\section*{Phases from isomorphous and anomalous differences}

\subsection*{Premises and notation}

An X-ray intensity gives the modulus of a structure factor and leaves its phase open. We recover that phase from two differences of intensity, one between two crystals and one between opposite reflections of the same crystal. At each prompt, write down your answer before reading on.

Waves are written as $\exp[i(\omega t-\mathbf K\cdot\mathbf r)]$, and the scattering vector is $\mathbf K_{\mathrm{out}}-\mathbf K_{\mathrm{in}}$. The structure factor of the reflection $\mathbf h=(h,k,l)$ is then
\begin{equation}
F(\mathbf h)=\sum_j\,(g_j+if''_j)\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j},
\label{eq:F}
\end{equation}
where $\mathbf x_j$ holds the fractional coordinates of atom $j$ in the cell. The real part $g_j$ of the scattering factor includes the dispersion correction, and the imaginary part $f''_j$ is positive for an absorbing atom in this convention. Both are counted in electrons and include the displacement factor. Phases are taken modulo $2\pi$, and an asterisk denotes the complex conjugate.

The derivation rests on four premises.
\begin{enumerate}
\item Scattering is kinematic and the crystals are untwinned. The intensities are free of error, refer to one wavelength and are on the absolute scale $I=|F|^2$.
\item The quantities $g_j$ and $f''_j$ are real scalars with the same values at $\mathbf h$ and $-\mathbf h$.
\item The parent crystal $P$ has $f''_j=0$ for all atoms. The derivative $PH$ is isomorphous with it: the cell and the atoms are the same, except at a set $H$ of sites where atoms are replaced or added.
\item The coordinates of the sites $H$, including their origin and handedness, and the scattering factors at these sites are known.
\end{enumerate}

Define three sums:
\begin{equation}
\begin{aligned}
F_P&=\sum_{j\in P} g_j^{P}\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j}=|F_P|e^{i\phi},\\
F_H&=\sum_{j\in H}(g_j^{PH}-g_j^{P})\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j}=|F_H|e^{i\phi_H},\\
F''_A&=\sum_{j\in H}f''_j\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j}=|F''_A|e^{i\phi_A}.
\end{aligned}
\label{eq:sums}
\end{equation}
A site that is empty in the parent has $g_j^P=0$. The factor $i$ that multiplies $f''_j$ is kept outside $F''_A$. By premise 4, $F_H$ and $F''_A$ are known in modulus and phase, and the parent intensity gives $|F_P|$. The unknown is $\phi$. We take all three sums to be nonzero unless stated otherwise.

By premise 3, the real parts of the scattering factors of the derivative contribute
\begin{equation}
F'=F_P+F_H=|F'|e^{i\phi'}.
\label{eq:Fprime}
\end{equation}

\subsection*{Step 1. Reverse the reflection}

\textbf{Predict.} What happens to each sum in \eqref{eq:sums} when $\mathbf h$ becomes $-\mathbf h$? Does the same happen to the structure factor of the derivative?

\medskip
By premise 2 the coefficients are real and unchanged, so each sum turns into its complex conjugate. The parent therefore obeys Friedel's law, $|F_P(-\mathbf h)|=|F_P(\mathbf h)|$. In the derivative, the factor $i$ in front of $f''_j$ is not conjugated:
\begin{equation}
F_{PH}(\mathbf h)=F'+iF''_A,\qquad
F_{PH}(-\mathbf h)=(F')^*+i(F''_A)^*.
\label{eq:pair}
\end{equation}
Here and below, the sums are evaluated at $+\mathbf h$. Conjugating the second expression preserves its modulus and gives $F'-iF''_A$. The intensities of this Bijvoet pair are thus $I_\pm=|F'\pm iF''_A|^2$.

For any complex $z$ and $w$, multiplying $z+w$ by its conjugate gives
\begin{equation}
|z+w|^2=|z|^2+|w|^2+2\,\mathrm{Re}(zw^*).
\label{eq:square}
\end{equation}
Put $z=F'$ and $w=\pm iF''_A$. Since $\mathrm{Re}(-iZ)=\mathrm{Im}\,Z$ for any complex $Z$,
\begin{equation}
I_\pm=|F'|^2+|F''_A|^2\pm2\,\mathrm{Im}\!\left[F'(F''_A)^*\right].
\label{eq:Ipm}
\end{equation}
The cross term cancels in the mean, so the data determine
\begin{equation}
|F'|^2=\tfrac12(I_++I_-)-|F''_A|^2.
\label{eq:mean}
\end{equation}
The squared moduli cancel in the difference, which is
\begin{equation}
\Delta\equiv I_+-I_-=4\,\mathrm{Im}\!\left[F'(F''_A)^*\right]
=4|F'||F''_A|\sin(\phi'-\phi_A).
\label{eq:bijvoet}
\end{equation}

\subsection*{Step 2. Use the replacement}

\textbf{Predict.} All three moduli in $F'=F_P+F_H$ are now known, and so is the direction of $F_H$. How many values of $\phi$ fit them?

\medskip
Apply \eqref{eq:square} with $z=F_P$ and $w=F_H$:
\begin{equation}
|F'|^2=|F_P|^2+|F_H|^2+2|F_P||F_H|\cos(\phi-\phi_H).
\label{eq:triangle}
\end{equation}
Solving for the cosine gives
\begin{equation}
\cos(\phi-\phi_H)=\frac{|F'|^2-|F_P|^2-|F_H|^2}{2|F_P||F_H|}\equiv C.
\label{eq:C}
\end{equation}
If the derivative does not absorb, $|F'|$ is the observed amplitude $|F_{PH}|$. If it absorbs, $|F'|$ comes from \eqref{eq:mean}. The cosine is even, so there are two solutions,
\begin{equation}
\phi=\phi_H\pm\arccos C,
\label{eq:isopair}
\end{equation}
where $\arccos$ takes values from $0$ to $\pi$. They are mirror images about $\phi_H$, and they merge when $C=\pm1$.

To see the origin of the mirror, place $F_P$ in the complex plane. It lies on the circle of radius $|F_P|$ about $0$ and on the circle of radius $|F'|$ about $-F_H$. Both centres lie on the line through $0$ with direction $\phi_H$. Reflection in that line maps each circle onto itself and exchanges their intersections.

\subsection*{Step 3. Use the Bijvoet difference}

\textbf{Predict.} Equation \eqref{eq:bijvoet} contains a sine. About which direction are its two solutions mirror images?

\medskip
Because $\sin x=\cos(x-\pi/2)$, the mirror is turned by a right angle from $\phi_A$. For $F'\neq0$,
\begin{equation}
\phi'=\phi_A+\frac{\pi}{2}\pm\arccos\frac{\Delta}{4|F'||F''_A|}.
\label{eq:primepair}
\end{equation}
The mirror direction $\phi_A+\pi/2$ is that of $iF''_A$, the term added and subtracted in $I_\pm$.

\medskip
\textbf{Predict.} May you now compare \eqref{eq:isopair} with \eqref{eq:primepair} and pick a common value?

\medskip
Not yet: \eqref{eq:isopair} concerns the phase of $F_P$, whereas \eqref{eq:primepair} concerns that of $F'$. To express both in one unknown, insert \eqref{eq:Fprime} into the imaginary part in \eqref{eq:bijvoet}. With the known angle $\delta=\phi_H-\phi_A$,
\begin{equation}
\frac{\Delta}{4}=|F_P||F''_A|\sin(\phi-\phi_A)+|F_H||F''_A|\sin\delta.
\label{eq:split}
\end{equation}
The last term is known, so
\begin{equation}
\sin(\phi-\phi_A)=\frac{\Delta}{4|F_P||F''_A|}-\frac{|F_H|}{|F_P|}\sin\delta\equiv S.
\label{eq:S}
\end{equation}
This holds for $F'=0$ as well. Its solutions are
\begin{equation}
\phi=\phi_A+\frac{\pi}{2}\pm\arccos S,
\label{eq:anopair}
\end{equation}
again mirror images about $\phi_A+\pi/2$.

\subsection*{Step 4. Combine the two}

\textbf{Predict.} The true phase belongs to both \eqref{eq:isopair} and \eqref{eq:anopair}. Can the two false solutions coincide as well?

\medskip
Reflection about a direction $\beta$ sends $\phi$ to $2\beta-\phi$. If $\phi$ is the true phase, its partners in the two pairs are
\begin{equation}
\phi_{\mathrm{iso}}=2\phi_H-\phi,\qquad
\phi_{\mathrm{ano}}=2\phi_A+\pi-\phi.
\label{eq:false}
\end{equation}
They differ by $2\delta-\pi$. This is a multiple of $2\pi$ if and only if $\cos\delta=0$, which means that the two mirrors are the same line.

To obtain the phase explicitly, set $\theta=\phi-\phi_H$, so that $\phi-\phi_A=\theta+\delta$. The addition theorem turns \eqref{eq:C} and \eqref{eq:S} into
\begin{equation}
\cos\theta=C,\qquad
\sin\delta\,\cos\theta+\cos\delta\,\sin\theta=S.
\label{eq:linear}
\end{equation}
These equations are linear in $\cos\theta$ and $\sin\theta$, with determinant $\cos\delta$. When it is nonzero, $\sin\theta=(S-C\sin\delta)/\cos\delta$. A cosine and a sine together fix an angle, and therefore
\begin{equation}
e^{i\phi}=e^{i\phi_H}\left[C+i\,\frac{S-C\sin\delta}{\cos\delta}\right].
\label{eq:result}
\end{equation}
Under premises 1 to 4, the two differences thus determine the phase uniquely whenever $F_P$, $F_H$, $F''_A$ and $\cos(\phi_H-\phi_A)$ are nonzero. The bracket must have unit modulus, which supplies a check on the data:
\begin{equation}
C^2+S^2-2CS\sin\delta=\cos^2\delta.
\label{eq:check}
\end{equation}
If $\cos\delta=0$, the second equation of \eqref{eq:linear} repeats the first, and both solutions in \eqref{eq:isopair} survive.

\subsection*{Step 5. Replace one kind of atom}

\textbf{Predict.} Let every site in $H$ undergo the same replacement. Can $\cos\delta$ vanish?

\medskip
All sites now share one real difference $D=g^{PH}-g^P$, taken to be nonzero, and one $f''>0$. These factors come out of the sums:
\begin{equation}
F_H=DG,\qquad F''_A=f''G,\qquad
G=\sum_{j\in H}e^{2\pi i\,\mathbf h\cdot\mathbf x_j}.
\label{eq:G}
\end{equation}
For $G\neq0$, it follows that $\delta=0$ if $D>0$ and $\delta=\pi$ if $D<0$. The mirrors are perpendicular, and $\cos\delta=\pm1$ cannot vanish.

The cross term in \eqref{eq:triangle} is now $2D\,\mathrm{Re}(F_PG^*)$. Since $F_HG^*$ is real, \eqref{eq:bijvoet} becomes $\Delta=4f''\,\mathrm{Im}(F_PG^*)$. Joining the real and imaginary parts gives
\begin{equation}
F_PG^*=\frac{|F'|^2-|F_P|^2-D^2|G|^2}{2D}+i\,\frac{\Delta}{4f''}.
\label{eq:onekind}
\end{equation}
Replacement measures the component of $F_P$ along $G$, and the Bijvoet difference measures the component perpendicular to it. If $G=0$, then $I_+=I_-=|F_P|^2$ whatever the phase, and neither difference says anything about $\phi$.

\subsection*{Step 6. Add a centre of symmetry}

\textbf{Predict.} Let both crystals have a centre of inversion at the origin. Which of the two differences still carries information?

\medskip
Equal atoms at $\pm\mathbf x_j$ contribute the real factor $2\cos(2\pi\mathbf h\cdot\mathbf x_j)$. An atom that is its own image has integer $2\mathbf x_j$ and contributes the factor $\pm1$. All three sums in \eqref{eq:sums} are therefore real. The reflections are centric: $\phi$ is $0$ or $\pi$, and the unknown is a sign.

By \eqref{eq:bijvoet}, $\Delta=0$ for either sign. However, $C=\pm1$, so the two solutions in \eqref{eq:isopair} merge and replacement alone decides. Expanding $|F'|^2=(F_P+F_H)^2$ and using \eqref{eq:mean} with $I_+=I_-=|F_{PH}|^2$ gives the signed value
\begin{equation}
F_P=\frac{|F_{PH}|^2-|F''_A|^2-|F_P|^2-F_H^2}{2F_H}.
\label{eq:sign}
\end{equation}

\textbf{Predict.} If $|F'|$ exceeds $|F_P|$, must $F_P$ have the sign of $F_H$?

\medskip
It need not. The change is $|F'|^2-|F_P|^2=F_H(2F_P+F_H)$, which is positive for equal signs. For opposite signs it equals $|F_H|(|F_H|-2|F_P|)$, which is also positive when $|F_H|>2|F_P|$. Equation \eqref{eq:sign} covers both cases because it subtracts $F_H^2$.

\subsection*{Numerical illustration: a model alum series}

Take a model of the NH$_4$, K and Rb alums whose structure and scattering parameters are assumed, so that the results belong to the model. Its cubic cell has an assumed edge $a=12$~\AA. A centrosymmetric, nonabsorbing framework is common to the three crystals. Four replaceable spherical cations are assumed to lie at $(\frac12,\frac12,\frac12)$, $(\frac12,0,0)$, $(0,\frac12,0)$ and $(0,0,\frac12)$. Then
\begin{equation}
G=(-1)^{h+k+l}+(-1)^h+(-1)^k+(-1)^l.
\label{eq:Galum}
\end{equation}
This is $4$ for even indices, $-4$ for odd indices and $0$ for mixed parity. By Step 5, the signs of the mixed reflections stay undetermined.

For the cation $M$, assume
\begin{equation}
g_M=n_M\exp\!\left[-\frac{B\,(h^2+k^2+l^2)}{4a^2}\right]
\label{eq:gM}
\end{equation}
with an assumed $B=8$~\AA$^2$. The electron counts $n_M$ are 10 for NH$_4^+$, 18 for K$^+$ and 36 for Rb$^+$. The assumed values of $f''$ are $0$, 1.0 and 1.5, respectively, for every reflection. The ammonium crystal is thus the parent, and $|F''_A|$ is 4.0 for K and 6.0 for Rb when the indices have equal parity.

The parent structure factors in the table are assumed, with their signs withheld for the moment. The derivative amplitudes $|F_{\mathrm K}|$ and $|F_{\mathrm{Rb}}|$ follow from \eqref{eq:pair}. All structure factors are in electrons.

\begin{center}
\begin{tabular}{crrrrrr}
\hline
$hkl$ & $G$ & $|F_P|$ (assumed) & $|F_{\mathrm K}|$ & $|F_{\mathrm{Rb}}|$ & $F_H$ (K) & $F_H$ (Rb)\\
\hline
$111$ & $-4$ & $60.0$ & $90.8$ & $159.9$ & $-30.7$ & $-99.8$\\
$200$ & $4$ & $150.0$ & $180.3$ & $248.5$ & $30.3$ & $98.4$\\
$220$ & $4$ & $35.0$ & $7.5$ & $58.4$ & $28.6$ & $93.1$\\
$311$ & $-4$ & $120.0$ & $92.6$ & $31.3$ & $-27.5$ & $-89.3$\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Assign signs to the four assumed values of $|F_P|$. For which reflection would the rise in amplitude from NH$_4$ to Rb mislead you?

\medskip
For $220$, equation \eqref{eq:sign} with the Rb data reads
\begin{equation}
F_P=\frac{3407-36-1225-8661}{2\times 93.06}=-35.0.
\label{eq:worked}
\end{equation}
The sign is opposite to that of $F_H$ although the amplitude rises, because $F_H$ exceeds $2|F_P|=70.0$. The same equation gives $-60.0$ for $111$, $150.0$ for $200$ and $120.0$ for $311$. The K data return the same four values, which are the assumed ones.

Finally, keep the cell and the cations in place and let the framework lose all its point symmetry. Let $F_P(200)$ keep its modulus and take an assumed phase of $130^\circ$. For this reflection $\phi_H=\phi_A=0$, and \eqref{eq:pair} gives Rb amplitudes of $120.9$ at $\mathbf h$ and $108.9$ at $-\mathbf h$.

\medskip
\textbf{Predict.} Use \eqref{eq:false} to find the false phase that each difference admits.

\medskip
Equations \eqref{eq:mean} and \eqref{eq:bijvoet} give $|F'|=114.9$ and $\Delta=2758$, whence $C=-0.643$ and $S=0.766$. Replacement admits $130^\circ$ and $-130^\circ$. The Bijvoet difference admits $130^\circ$ and $50^\circ$. Equation \eqref{eq:result} reduces to $e^{i\phi}=C+iS$ and selects the common value, $\phi=130^\circ$.

The plot below shows the mismatches $\cos\phi-C$ and $\sin\phi-S$ against a trial phase $\phi$ for this reflection, with $C=-0.643$ and $S=0.766$ held fixed. Each curve crosses zero twice, so neither difference fixes the phase alone. The false zeros lie apart, at $-130^\circ$ for replacement and $50^\circ$ for the Bijvoet difference, and the two curves vanish together only at the true phase, $130^\circ$.

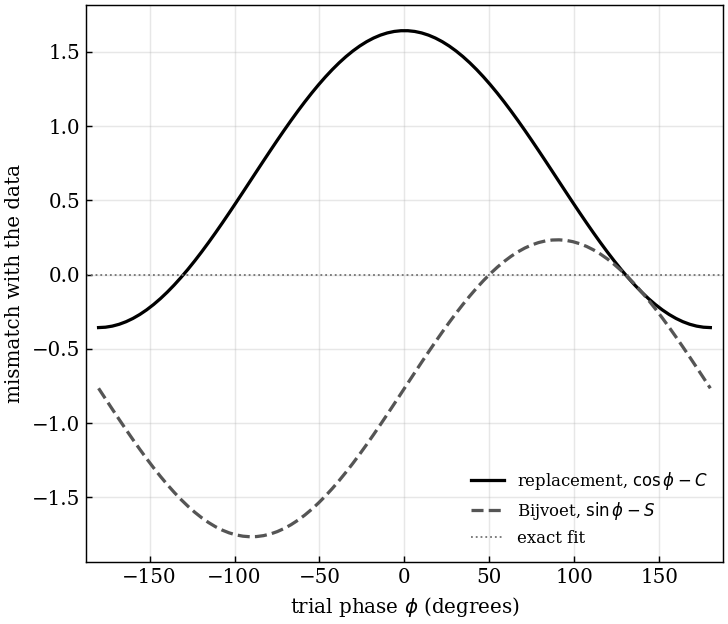

